# One-phonon relaxation of an acceptor quartet at 0.5 T and 1 K

## Problem

A gallium acceptor in silicon is modelled as an unstrained $J=3/2$ quartet with a spherical Zeeman term. The field $\mathbf B\parallel z\parallel[001]$ gives

$$H_Z=g\mu_B B J_z,\qquad E_m=mE_Z,\qquad E_Z=g\mu_BB>0 .$$

Strain couples to the quartet through

$$H_\varepsilon=b\sum_i\left(J_i^2-\tfrac13\mathbf J^2\right)\varepsilon_{ii}+\frac{d}{\sqrt3}\sum_{i<j}\left(J_iJ_j+J_jJ_i\right)\varepsilon_{ij}.$$

Here $J_i$ is dimensionless, $x,y,z$ are the cubic axes, and $\varepsilon_{ij}=\frac12(\partial_iu_j+\partial_ju_i)$. A dilation term proportional to the identity causes no transitions and is dropped.

**Data**

- Conditions: $B$ = 0.5 T, bath temperature $T$ = 1 K.
- Assumed acceptor parameters: $g$ = 1, $|b|$ = 1.5 eV, $|d|$ = 4 eV, radius $r_a$ = 2 nm.
- Assumed mass density: $\rho$ = 2300 kg/m³.
- Elastic constants of Si, compiled values (Oses 2018, temperature not stated): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa, $C_{44}$ = 79.51 GPa.
- Phonons: an isotropic, nondispersive medium with the Voigt averages of these constants, in equilibrium at $T$.

**Find**

1. the pairs of levels that one phonon connects;
2. the emission and absorption rates;
3. their dependence on $B$ and $T$;
4. the relaxation times of $\langle J_z\rangle$, and the population of $m=-1/2$ at a time $t$ = 100 ns after preparation in $m=+1/2$.

The transition amplitudes are taken to first order in $H_\varepsilon$. The numerical results belong to this model, since they rest on assumed parameters.

## Solution

### 1. Selection rules

$H_\varepsilon$ is a sum of symmetric products of two components of $\mathbf J$.

- **Pair $+3/2,-3/2$.** One component changes $m$ by at most 1, so a product of two changes it by at most 2. The required change is 3. The element vanishes.
- **Pair $+1/2,-1/2$.** The required change is 1. The terms that supply it contain $J_z$ once, with $\alpha=x,y$:

$$\langle m'|J_zJ_\alpha+J_\alpha J_z|m\rangle=(m'+m)\langle m'|J_\alpha|m\rangle .$$

This is zero for $m'=-m$.

A rotation of axes turns symmetric products into symmetric products. Both zeros therefore hold for every field direction, with $m$ counted along $\mathbf B$.

For $\mathbf B\parallel[001]$ the other four pairs have

$$\langle\tfrac32|H_\varepsilon|\tfrac12\rangle=-\langle-\tfrac12|H_\varepsilon|-\tfrac32\rangle=d(\varepsilon_{xz}-i\varepsilon_{yz}),$$

$$\langle\tfrac32|H_\varepsilon|-\tfrac12\rangle=\langle\tfrac12|H_\varepsilon|-\tfrac32\rangle=\tfrac{\sqrt3}{2}b(\varepsilon_{xx}-\varepsilon_{yy})-id\,\varepsilon_{xy}.$$

Label them by $r=|\Delta m|$. The phonon energy is $\hbar\omega_r=rE_Z$, with $r=1$ in the first line and $r=2$ in the second.

### 2. Rates

**Strain of one phonon.** In a volume $V$, with real polarisation vectors $\mathbf e$,

$$\mathbf u(\mathbf r)=\sum_{\mathbf q\lambda}\sqrt{\frac{\hbar}{2\rho V\omega}}\;\mathbf e\left(a\,e^{i\mathbf q\cdot\mathbf r}+a^\dagger e^{-i\mathbf q\cdot\mathbf r}\right).$$

The strain is evaluated at the acceptor site, $\mathbf r=0$. With $\mathbf n=\mathbf q/q$, emission into a mode with occupation $n$ replaces $\varepsilon_{ij}$ by a factor of squared modulus $\hbar q^2(n+1)/(2\rho V\omega)$ times

$$s_{ij}=\tfrac12(n_ie_j+n_je_i).$$

**Golden rule.** One branch of velocity $v$ has $V\omega^2/(2\pi^2v^3)$ modes per unit angular frequency, hence $V\omega^2/(2\pi^2\hbar v^3)$ per unit energy. With $q=\omega/v$,

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{V\omega^2}{2\pi^2\hbar v^3}\,\frac{\hbar\omega}{2\rho Vv^2}\,\overline{|M|^2}\,(n+1)=\frac{\omega^3}{2\pi\hbar\rho v^5}\,\overline{|M|^2}\,(n+1).$$

$M$ is the matrix element with $\varepsilon_{ij}\to s_{ij}$, and the bar is the average over directions of $\mathbf n$.

**Angular averages.** Use $\overline{n_i^2}=1/3$, $\overline{n_i^4}=1/5$ and, for $i\neq j$, $\overline{n_i^2n_j^2}=1/15$.

Longitudinal branch, $\mathbf e=\mathbf n$:

$$\overline{s_{ij}^2}=\tfrac1{15}\;(i\ne j),\qquad \overline{(s_{xx}-s_{yy})^2}=\tfrac25-\tfrac2{15}=\tfrac4{15}.$$

Two transverse branches, with $\sum_te_ie_j=\delta_{ij}-n_in_j$:

$$\sum_t\overline{s_{ij}^2}=\tfrac14\,\overline{(n_i^2+n_j^2-4n_i^2n_j^2)}=\tfrac1{10}\;(i\ne j),$$

$$\sum_t\overline{(s_{xx}-s_{yy})^2}=\tfrac23-\tfrac25+\tfrac2{15}=\tfrac25 .$$

Since $s_{ij}$ is real, $|M|^2$ has no cross term between $b$ and $d$. Thus

| $r$ | longitudinal $\overline{\lvert M\rvert^2}$ | transverse sum |
|---|---|---|
| 1 | $2d^2/15$ | $2d^2/10$ |
| 2 | $(3b^2+d^2)/15$ | $(3b^2+d^2)/10$ |

Define $\Lambda_1^2=2d^2$ and $\Lambda_2^2=3b^2+d^2$. The emission rate $\Gamma_r^\downarrow$ and the absorption rate $\Gamma_r^\uparrow$ are

$$\Gamma_r^\downarrow=A_r(n_r+1),\qquad \Gamma_r^\uparrow=A_rn_r,\qquad n_r=\frac1{e^{x_r}-1},\qquad x_r=\frac{rE_Z}{k_BT},$$

$$\boxed{A_r=\frac{\Lambda_r^2\omega_r^3}{2\pi\hbar\rho}\,S,\qquad S=\frac1{15v_l^5}+\frac1{10v_t^5}}$$

Units: $\mathrm{J^2\,s^{-3}/[(J\,s)(kg\,m^{-3})(m^5\,s^{-5})]}=\mathrm{s^{-1}}$.

**Sound velocities.** The Voigt averages give

$$\rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad \rho v_t^2=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

- $\rho v_l^2$ = 189 GPa, so $v_l$ = 9050 m/s.
- $\rho v_t^2$ = 68.0 GPa, so $v_t$ = 5440 m/s.
- $S$ = 2.21 × 10⁻²⁰ s⁵/m⁵.

**Energies.**

- $E_Z=g\mu_BB$ = 0.0289 meV and $k_BT$ = 0.0862 meV.
- $\omega_1=E_Z/\hbar$ = 4.40 × 10¹⁰ s⁻¹ and $\omega_2=2\omega_1$ = 8.79 × 10¹⁰ s⁻¹.
- $x_1$ = 0.336, $n_1$ = 2.51; $x_2$ = 0.672, $n_2$ = 1.04.

The largest phase across the acceptor radius is $\omega_2r_a/v_t$ = 0.032. This supports taking the strain at the site.

**Couplings.** $\Lambda_1^2$ = 32 eV² and $\Lambda_2^2$ = 22.8 eV². Conversion to J² uses the square of 1 eV = 1.602 × 10⁻¹⁹ J. Insertion gives

| $r$ | Connected pairs | $A_r$ (s⁻¹) | $\Gamma_r^\downarrow$ (s⁻¹) | $\Gamma_r^\uparrow$ (s⁻¹) |
|---|---|---|---|---|
| 1 | $+3/2,+1/2$ and $-1/2,-3/2$ | 1.01 × 10⁶ | 3.55 × 10⁶ | 2.54 × 10⁶ |
| 2 | $+3/2,-1/2$ and $+1/2,-3/2$ | 5.76 × 10⁶ | 1.18 × 10⁷ | 6.01 × 10⁶ |

The pairs $+1/2,-1/2$ and $+3/2,-3/2$ have direct rate zero.

### 3. Field and temperature dependence

$A_r\propto B^3$, because $\omega_r\propto B$ and the matrix elements do not depend on $B$.

- **$k_BT\ll rE_Z$:** $n_r\to e^{-x_r}$. Emission follows $\Gamma_r^\downarrow\to A_r\propto B^3$. Absorption follows $\Gamma_r^\uparrow\to A_re^{-x_r}$, which is not a power law.
- **$k_BT\gg rE_Z$:** $n_r\to k_BT/(rE_Z)$. Both rates tend to $A_rk_BT/(rE_Z)\propto B^2T$.

Between the limits, the local exponents of emission are

$$\frac{\partial\ln\Gamma_r^\downarrow}{\partial\ln B}=3-x_rn_r,\qquad \frac{\partial\ln\Gamma_r^\downarrow}{\partial\ln T}=x_rn_r .$$

Since $e^x-1>x$ for $x>0$, the product $x_rn_r$ lies between 0 and 1, and the field exponent lies between 2 and 3. At the given $B$ and $T$:

- $r=1$: field exponent 2.16, temperature exponent 0.841.
- $r=2$: field exponent 2.30, temperature exponent 0.701.

### 4. Relaxation of the quartet

**Two independent signs.** Write $m=\frac12\sigma_1+\sigma_2$ with $\sigma_1,\sigma_2=\pm1$:

| $m$ | $\sigma_1$ | $\sigma_2$ |
|---|---|---|
| $+3/2$ | $+1$ | $+1$ |
| $+1/2$ | $-1$ | $+1$ |
| $-1/2$ | $+1$ | $-1$ |
| $-3/2$ | $-1$ | $-1$ |

An $r=1$ transition flips $\sigma_1$ and leaves $\sigma_2$. An $r=2$ transition flips $\sigma_2$ and leaves $\sigma_1$. The flip rates of one sign do not depend on the other sign, so the population equations separate:

$$\frac{d\langle\sigma_r\rangle}{dt}=-R_r\left(\langle\sigma_r\rangle-\bar\sigma_r\right),$$

$$R_r=\Gamma_r^\downarrow+\Gamma_r^\uparrow=A_r\coth\frac{x_r}2,\qquad \bar\sigma_r=-\tanh\frac{x_r}2 .$$

Hence $\langle J_z\rangle=\frac12\langle\sigma_1\rangle+\langle\sigma_2\rangle$ relaxes with two time constants:

- $1/R_1$ = 164 ns;
- $1/R_2$ = 56.2 ns.

**Preparation in $m=+1/2$.** The initial values are $\sigma_1=-1$ and $\sigma_2=+1$. The two signs start uncorrelated and stay so. Therefore

$$P_{-1/2}(t)=\tfrac14\left[1+\langle\sigma_1\rangle_t\right]\left[1-\langle\sigma_2\rangle_t\right]$$

$$=\frac{\Gamma_1^\uparrow}{R_1}\left(1-e^{-R_1t}\right)\frac{\Gamma_2^\downarrow}{R_2}\left(1-e^{-R_2t}\right).$$

At short times $P_{-1/2}\to\Gamma_1^\uparrow\Gamma_2^\downarrow t^2$. The missing linear term is the selection rule. The quadratic term comes from two successive transitions, through $+3/2$ or through $-3/2$.

The population of $m=-1/2$ leaves zero with a horizontal tangent, whereas those of $m=\pm3/2$ rise linearly from the start. The curves show all four populations after preparation in $m=+1/2$, at $B$ = 0.5 T and $T$ = 1 K with the acceptor and elastic parameters listed under Data.

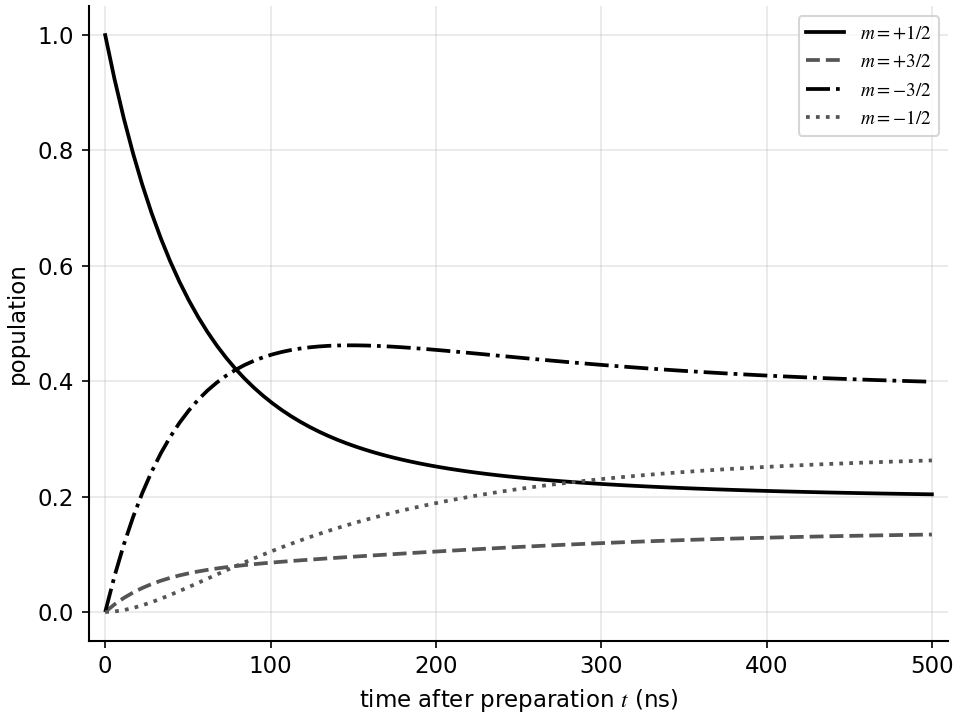

At $t$ = 100 ns:

- $R_1t$ = 0.609 and $R_2t$ = 1.78;
- $P_{-1/2}$ = 0.105.

**Result.** One phonon connects the four pairs with different $|m|$ and neither of the pairs $\pm m$. Population still passes from $+1/2$ to $-1/2$ by two real one-phonon steps, so the zero direct element does not isolate these two levels from each other.